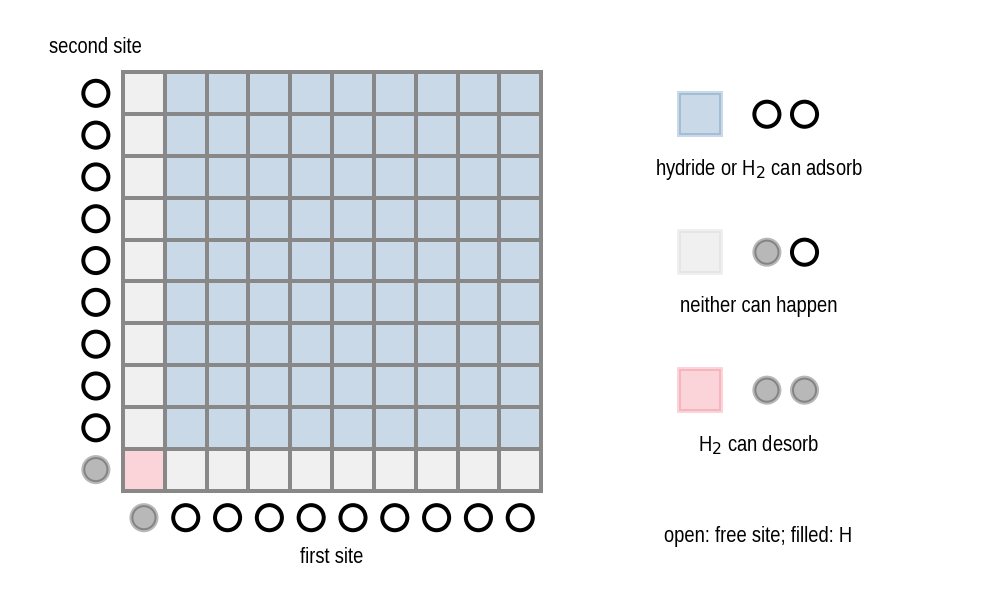

Each square pairs two sites chosen independently; the grid is not a map of the surface. It is drawn for a hydrogen coverage $\theta \approx 0.1$, which a kinetic model gives for silicon-germanium growth from hydrides at 740 °C. Only one pair in 100 is red, so desorption might seem to have almost no hold on the growth rate, or a hold of order $\theta^2 = 0.01$. The grid shows otherwise.

In steady state, desorption from the red area balances adsorption on the blue. Raise the desorption rate constant by 1% and the ratio of red to blue area must fall by 1%. Both areas are squares, so the ratio of their sides falls by 0.5%. The sides must still add up to 10: the red one shrinks from 1 to about 0.9955, and the blue one grows from 9 to 9.0045, or 0.05%. The blue area, and growth with it, gains 0.1%. The sensitivity is therefore 0.1, which is $\theta$ itself: the side of the red square, not its area.

The argument needs hydrogen atoms that meet at random, giving second-order desorption, as the model assumes and as is found on Si(111). On Si(001), where hydrogen tends to pair up on dimers, red pairs are more common than $\theta^2$, and this construction fails.

Cost: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
